# Choosing an emission angle for a thin InP film

**The need.** A 100 Å film of InP lies on a phosphorus-free substrate. Its P 2p photoelectrons, at about 1400 eV, leave behind a no-loss line of area $I_0$ and plasmon satellites of areas $I_1$ and $I_2$. From these areas you want $a$, the probability that an electron's next inelastic event in bulk InP creates a plasmon. The film's finite thickness may lower the result by at most 5%. The film can't be regrown, but the sample can be tilted. Which emission angle $\theta$, measured from the surface normal, do you choose?

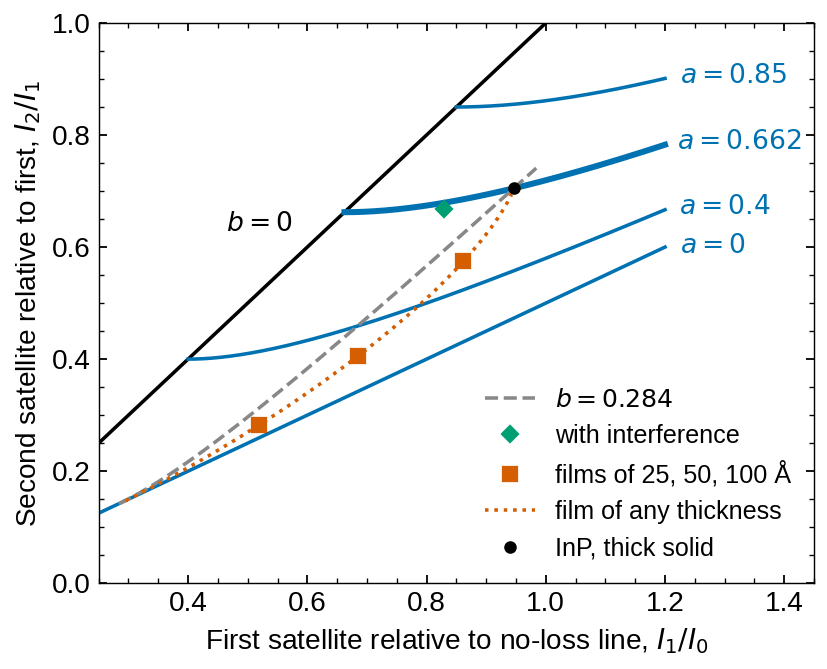

**How the method reads a spectrum.** Plasmons come from two sources: the sudden core hole creates $b$ on average, and the travelling electron adds one per mean free path $\lambda_p$. After a path $s$ the mean number is $\mu=b+s/\lambda_p$. If the two sources act independently, the number is Poisson distributed, and averaging over the paths of the no-loss electrons gives

$$\frac{I_1}{I_0}=\langle\mu\rangle,\qquad \frac{I_2}{I_0}=\tfrac12\langle\mu^2\rangle .$$

Therefore

$$2\frac{I_2}{I_0}-\left(\frac{I_1}{I_0}\right)^2=\langle\mu^2\rangle-\langle\mu\rangle^2=\frac{\operatorname{var}(s)}{\lambda_p^2}.$$

The constant $b$ has dropped out: the method measures the *spread* of path lengths. In a thick solid that spread equals the attenuation length $\lambda$, and the square root of the expression is $\lambda/\lambda_p=a$. Each blue curve joins the spectra that return one value of $a$.

The teal diamond shows why $a$ is a sound target. It includes interference between the two sources in a thick solid. This shifts the point well to the left, yet leaves it close to the heavy blue curve. Most of the change is absorbed by the apparent $b$.

**Test the film at normal emission.** The orange squares climb with thickness. Read the coordinates $(x,y)$ of the highest one and insert them in

$$a_{\text{app}}=\sqrt{x(2y-x)} .$$

You should find about 0.5, roughly a quarter below the thick-solid value written beside the heavy curve. The film has removed the longest paths, and with them much of the spread.

**What tilting does.** For straight paths, the longest path in a film of thickness $D$ is $L=D/\cos\theta$. The ratios depend on $D$ and $\theta$ only through $L$, so tilting moves a film up the dotted curve. At 60° the path doubles: the 25 Å film moves to the second square, and the 50 Å film to the third. Tilting is usually a way to favour the surface, but here it makes the plasmon series look more like that of a thick solid.

**Set the angle.** For an exponential distribution of paths cut off at $L$,

$$\frac{a_{\text{app}}}{a}=\sqrt{1-\left(\frac{u}{\sinh u}\right)^2},\qquad u=\frac{L}{2\lambda}.$$

The 5% limit requires a ratio of 0.95, reached at $u=2.94$. The model has $\lambda=30.4$ Å, so

$$L_{\min}=2(2.94)(30.4)\approx179\ \text{Å},\qquad \cos\theta=\frac{100}{179},\qquad \theta_{\min}\approx56^\circ .$$

**Choice: 60°.** Now $L=200$ Å and $u=3.29$, which gives a ratio of 0.969. The spectrum lies on the dotted curve just below the black dot, and $a$ comes out 3.1% low.

**Margin.**

- *Angle:* 4° above the minimum.
- *Attenuation length:* the choice still meets the limit if $\lambda$ is as large as $200/(2\times2.94)=34.0$ Å, 12% above the model value. This reserve matters because $\lambda$ rests on a rough assumption of 90 Å for the mean free path of all non-plasmon losses. With $\lambda_p=45.9$ Å fixed, that path could grow to about 130 Å.
- *Not covered:* the 5% budget is for finite thickness alone. Elastic scattering bends the paths, and surface losses also alter the spectrum, so a still steeper tilt would not be a free gain in accuracy.